# Groszkowski shift of a velocity-sustained beam resonator

## What I want to show

I treat one vibration mode of a thermally actuated, self-sustained beam as a mass on a linear spring. The heater drive and the damping together enter as one force that depends on the instantaneous velocity. I want the oscillation frequency in terms of the harmonic content of the velocity, without solving the equation of motion.

**Conventions.** The displacement is $x(t)$, the velocity $v=\dot x$ and the acceleration $a=\dot v$. The undamped mode frequency is $\omega_0=\sqrt{k/m}$. The oscillation has period $T$ and angular frequency $\omega=2\pi/T$. Angle brackets denote the mean over one period. $V_n\ge 0$ is the peak amplitude of the $n$-th velocity harmonic, and $\delta\omega=\omega-\omega_0$.

**Premises.**

1. The motion obeys
$$m\ddot x+kx=F(v),\qquad (1)$$
with constant $m>0$ and $k>0$.
2. $F$ has no memory and no dependence on $x$. It is continuous apart from a finite number of jumps with finite one-sided limits.
3. The motion is periodic and not constant, and $v$ is continuous. In each period $v$ takes a jump value of $F$ at a finite number of instants at most.

With these premises $a$ is bounded and piecewise continuous, so every integral below exists.

## Step 1: an average that removes the force

I multiply (1) by $a$ and average over one period:
$$m\langle a^2\rangle+k\langle xa\rangle=\langle F(v)\,a\rangle.\qquad (2)$$

For the right-hand side I define $\Phi(v)=\int_0^vF(u)\,du$. This function is continuous. Between the instants at which $v$ meets a jump of $F$, the chain rule gives $d\Phi(v(t))/dt=F(v)\,a$. Adding the pieces, whose end values match because $\Phi(v(t))$ is continuous, I obtain
$$\langle F(v)a\rangle=\frac{\Phi(v(T))-\Phi(v(0))}{T}=0,$$
since $v(T)=v(0)$. In the plane of force against velocity, the point runs back and forth along a single curve and encloses no area.

For the spring term I integrate by parts:
$$\langle xa\rangle=\frac{[xv]_0^T}{T}-\langle v^2\rangle=-\langle v^2\rangle.$$
The boundary term vanishes because $x$ and $v$ are periodic. A static offset of $x$ does not alter this result. Equation (2) becomes
$$m\langle a^2\rangle=k\langle v^2\rangle,\qquad\text{or}\qquad \langle a^2\rangle=\omega_0^2\langle v^2\rangle.\qquad (3)$$

The shape of $F$ has dropped out. It acts on the frequency through the waveform.

## Step 2: from averages to harmonics

The mean velocity is $[x(T)-x(0)]/T=0$, so the Fourier series has no constant term:
$$v(t)=\sum_{n\ge1}V_n\cos(n\omega t+\varphi_n).$$
Because $v$ is continuous and $a$ is piecewise continuous, integration by parts in the Fourier integrals shows that the $n$-th harmonic of $a$ has amplitude $n\omega V_n$. Parseval's theorem then gives
$$\langle v^2\rangle=\tfrac12\sum_{n\ge1}V_n^2,\qquad \langle a^2\rangle=\tfrac12\,\omega^2\sum_{n\ge1}n^2V_n^2.$$
I insert both in (3) and divide:
$$\boxed{\;\frac{\omega^2}{\omega_0^2}=\frac{\sum_{n\ge1}V_n^2}{\sum_{n\ge1}n^2V_n^2}\;}\qquad (4)$$

No smallness was used. Since $n^2\ge1$, the ratio cannot exceed one, so $\omega\le\omega_0$.

Equality requires $V_n=0$ for all $n\ge2$. The motion is then $x=x_0+(V_1/\omega_0)\sin(\omega_0t)$ for a suitable time origin, and (1) reduces to $F(v)=kx_0$. Thus $\omega=\omega_0$ requires a force that is constant over the swept velocity range, apart from its values at isolated jumps. A force that varies over that range in any other way lowers the frequency.

## Step 3: weak harmonics, with an error bound

I take $V_1>0$ and define
$$r_n=\frac{V_n}{V_1},\qquad p=\sum_{n\ge2}r_n^2,\qquad s=\sum_{n\ge2}(n^2-1)r_n^2.$$
Equation (4) becomes
$$\frac{\omega}{\omega_0}=\left(\frac{1+p}{1+p+s}\right)^{1/2}=(1+y)^{-1/2},\qquad y=\frac{s}{1+p}.$$

Two inequalities control the expansion. For $y\ge0$,
$$1-\frac y2\le(1+y)^{-1/2}\le1-\frac y2+\frac{3y^2}{8}.$$
Also $n^2-1\ge3$ for $n\ge2$, so $p\le s/3$ and
$$0\le s-y=\frac{sp}{1+p}\le\frac{s^2}{3}.$$
With $y\le s$, the two combine to
$$0\le\frac{\delta\omega}{\omega_0}+\frac s2\le\left(\frac16+\frac38\right)s^2=\frac{13}{24}s^2.\qquad (5)$$

Therefore, for $s\ll1$,
$$\boxed{\;\frac{\delta\omega}{\omega_0}\simeq-\frac12\sum_{n\ge2}(n^2-1)\left(\frac{V_n}{V_1}\right)^2\;}\qquad (6)$$
The small quantity is $s$, which weights each harmonic by $n^2-1$. Equal amplitudes in the second and third harmonics give shifts in the ratio 3 to 8.

Step 3, the passage from the full ratio (4) to the weak-harmonic form (6), is plotted for a velocity that contains the fundamental and a single harmonic, either $n=2$ or $n=3$. For each $n$ the two curves merge at small $V_n/V_1$, and at larger amplitudes (6) overstates the lowering of the frequency. The third harmonic gives the larger shift at equal amplitude, and its two curves separate earlier.

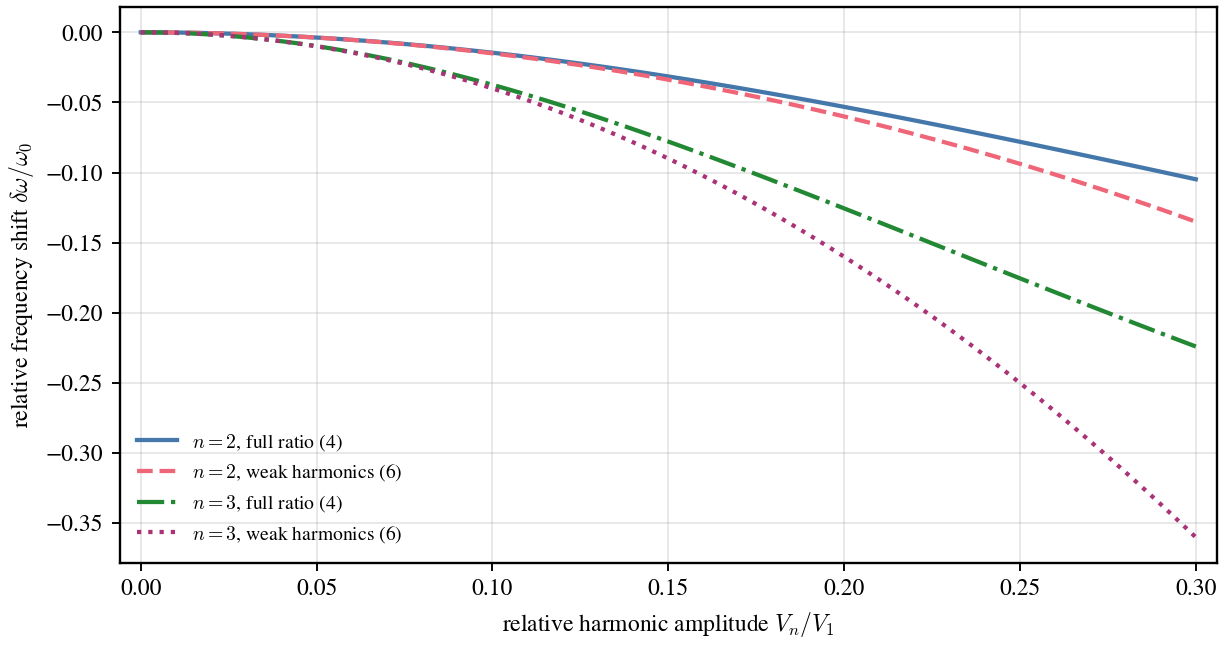

## Check with a force that I can solve

I want to test (4) where the frequency is known by another route. I take a relay drive with linear damping,
$$F(v)=F_0\,\mathrm{sgn}(v)-cv,\qquad F_0>0,\quad 0<c<2\sqrt{km},$$
and set $\zeta=c/(2m\omega_0)$.

While $v>0$, differentiating the equation of motion removes the constant $F_0$ and leaves $m\ddot v+c\dot v+kv=0$. Starting from $v=0$, I get
$$v=Ae^{-\zeta\omega_0t}\sin(\omega_dt),\qquad \omega_d=\omega_0\sqrt{1-\zeta^2},\qquad 0\le t\le\frac{\pi}{\omega_d}.$$

The next half-cycle is the mirror image if $x$ runs from $-X$ to $+X$. With $\kappa=\zeta/\sqrt{1-\zeta^2}$, the accelerations at the two ends require
$$kX-F_0=e^{-\kappa\pi}(kX+F_0),\qquad\text{so}\qquad kX=F_0\coth\frac{\kappa\pi}{2}.$$
This $X$ is positive and exceeds $F_0/k$, so a symmetric periodic motion exists. Its frequency is $\omega=\omega_d$.

Now I compute the right-hand side of (4) from the waveform. With $\theta=\omega_dt$ and $q(\theta)=e^{-\kappa\theta}\sin\theta$,
$$\int_0^\pi q^2\,d\theta=\frac{1-e^{-2\pi\kappa}}{4\kappa(1+\kappa^2)},\qquad
\int_0^\pi\left(\frac{dq}{d\theta}\right)^2d\theta=\frac{1-e^{-2\pi\kappa}}{4\kappa}.$$
By Parseval's theorem, the ratio of these integrals is $\sum V_n^2/\sum n^2V_n^2$. It equals
$$\frac{1}{1+\kappa^2}=1-\zeta^2=\frac{\omega_d^2}{\omega_0^2},$$
as (4) demands.

The harmonics themselves follow from the Fourier integral over a half-cycle. Even ones vanish by the mirror symmetry, and for odd $n$
$$V_n=\frac{2A}{\pi}\,\frac{1-e^{-\kappa\pi}}{\sqrt{(n^2-1-\kappa^2)^2+4\kappa^2n^2}}.$$
Summing these squared amplitudes gives the same ratio.

## What a thermal lag would change

The replacement of a heater force by $F(v)$ excludes thermal memory. To see what this premise removes, I add a delayed force $Gv(t-\tau)$ to (1), with constant $G$ and $\tau$. The memoryless part still averages to zero against $a$. The delayed part gives
$$G\langle v(t-\tau)a(t)\rangle=-\frac{G\omega}{2}\sum_{n\ge1}nV_n^2\sin(n\omega\tau),$$
because different harmonics are orthogonal. Hence
$$\omega^2\sum_{n\ge1}n^2V_n^2=\omega_0^2\sum_{n\ge1}V_n^2-\frac{G\omega}{m}\sum_{n\ge1}nV_n^2\sin(n\omega\tau).$$

If all forces on the right of (1) are scaled by a small factor, the relative harmonics are of first order in it and their squares of second order. To first order I am left with
$$\frac{\delta\omega}{\omega_0}\simeq-\frac{G}{2m\omega_0}\sin(\omega_0\tau).$$
The lag shift is of first order in the force, whereas the harmonic shift (6) is of second order. From here on I set the lag to zero.

## Harmonics of a saturating drive

Equation (6) needs the harmonic amplitudes. For the beam I choose the model force
$$F(v)=g\left(v+\beta\frac{v^2}{v_s}-\frac{v^3}{v_s^2}\right),\qquad \epsilon=\frac{g}{m\omega_0}\ll1,\qquad (7)$$
with fixed $\beta$. Here $g>0$ is the net small-signal gain after damping, $v_s>0$ sets the saturation velocity, and $\beta$ measures the asymmetry between the two directions of motion.

**Amplitude.** For $v=V\cos\theta$ with $\theta=\omega t$, the energy balance $d(\tfrac12mV^2)/dt=\langle Fv\rangle$ gives
$$\dot V=\frac{g}{2m}V\left(1-\frac{3V^2}{4v_s^2}\right).$$
The nonzero root is
$$V_1=\frac{2v_s}{\sqrt3}.$$
The bracket decreases through zero there, so the root is simple and stable. The averaging theorem then guarantees a stable periodic motion near it for sufficiently small $\epsilon$.

**Force harmonics.** Using $\cos^2\theta=\tfrac12(1+\cos2\theta)$ and $\cos^3\theta=\tfrac14(3\cos\theta+\cos3\theta)$, I find the coefficients of $\cos2\theta$ and $\cos3\theta$:
$$F_2=\frac{g\beta V_1^2}{2v_s}=\frac{g\beta V_1}{\sqrt3},\qquad F_3=-\frac{gV_1^3}{4v_s^2}=-\frac{gV_1}{3}.$$
The constant part of the force displaces the mean position and adds no velocity.

**Velocity harmonics.** To leading order the mode responds to $F_n\cos n\theta$ at $\omega=\omega_0$, so
$$x_n=\frac{F_n\cos n\theta}{k-n^2m\omega_0^2}=-\frac{F_n\cos n\theta}{m\omega_0^2(n^2-1)}.$$
Differentiation gives $v_n=u_n\sin n\theta$ with
$$u_n=\frac{nF_n}{m\omega_0(n^2-1)},\qquad u_2=\frac{2\epsilon\beta}{3\sqrt3}V_1,\qquad u_3=-\frac{\epsilon}{8}V_1.$$
The relative amplitudes are $r_2=2\epsilon|\beta|/(3\sqrt3)$ and $r_3=\epsilon/8$. Equation (6) gives
$$\frac{\delta\omega}{\omega_0}\simeq-\frac12\left(3r_2^2+8r_3^2\right)=-\epsilon^2\left(\frac{2\beta^2}{9}+\frac1{16}\right).\qquad (8)$$

**Second route to (8).** I can also obtain the shift from the fundamental component of (1) in phase with $x$. I choose the time origin so that the fundamental of $v$ has no $\sin\theta$ part. The left side of (1) then contributes $(k-m\omega^2)(V_1/\omega)\sin\theta$. On the right, $F(V\cos\theta)$ is even in $\theta$ for any $V$ and has no $\sin\theta$ component. The first contribution comes from the harmonics acting through the slope of the force:
$$S_1=\frac1\pi\int_0^{2\pi}F'(V_1\cos\theta)\,(u_2\sin2\theta+u_3\sin3\theta)\sin\theta\,d\theta.$$
The slope is
$$F'(V_1\cos\theta)=g\left(1+\frac{4\beta}{\sqrt3}\cos\theta-4\cos^2\theta\right).$$
With $2\sin\theta\cos\theta=\sin2\theta$ and $(1-4\cos^2\theta)\sin\theta=-\sin3\theta$,
$$S_1=g\left(\frac{2\beta}{\sqrt3}u_2-u_3\right)=g\epsilon V_1\left(\frac{4\beta^2}{9}+\frac18\right).$$
To leading order the left side is $-2m\,\delta\omega\,V_1$. Equating it to $S_1$ reproduces (8), sign and factors included. This route shows the mechanism: the harmonics mix back to the fundamental as a force along $x$, which acts as a negative stiffness.

## Numerical illustration: a silicon beam

I take a silicon beam along [100], clamped at both ends, with length 100 µm, width 10 µm and thickness 2 µm. It bends along its thickness. An assumed lumped mass of 5 × 10⁻¹¹ kg at midspan carries all the inertia in this model.

**Stiffness.** For uniaxial stress along [100], the two transverse strains are equal and the transverse stresses vanish. Eliminating the transverse strain gives
$$E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$
The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) yield $E=$ 130 GPa.

In Euler–Bernoulli theory, a central load $P$ gives each half of the beam the shape $Y(3\xi^2-2\xi^3)$, where $\xi=2z/L$, $z$ is the distance from the clamp and $Y$ is the midspan deflection. The slope vanishes at both ends of the half-beam, as clamping and symmetry require. Each half carries the shear force
$$\frac P2=12EIY\left(\frac2L\right)^3,\qquad I=\frac{wt^3}{12},$$
so
$$k=\frac PY=2Ew\left(\frac{2t}{L}\right)^3.$$
This gives $k=$ 166 N/m and $\omega_0/2\pi=$ 290.4 kHz.

**Drive.** In (7) I use an assumed net gain $g=$ 10⁻⁵ kg/s, an assumed asymmetry $\beta=$ 0.5 and an assumed saturation velocity $v_s=$ 0.08 m/s. Then $\epsilon=$ 0.110, and the velocity amplitude is $V_1=$ 0.0924 m/s.

| Harmonic $n$ | $V_n/V_1$ | Contribution to $\delta\omega/2\pi$ (Hz) |
|---|---|---|
| 2 | 0.0211 | −194 |
| 3 | 0.0137 | −218 |

The sum is
$\delta\omega/\omega_0=$ −0.00142, or $\delta\omega/2\pi=$ −412 Hz.

With the same two harmonic amplitudes, the full ratio (4) gives −410.8 Hz. The difference from the weak-harmonic sum is 1.13 Hz, within the bound of 1.27 Hz from (5).

The amplitudes themselves are of leading order in $\epsilon$, so this is the leading-order shift of the model with its assumed mass and drive. The saturation velocity sets $V_1$ but cancels from the shift: at fixed $g$, $\beta$, $m$ and $k$, rescaling $v_s$ changes the size of the motion and leaves (8) unchanged.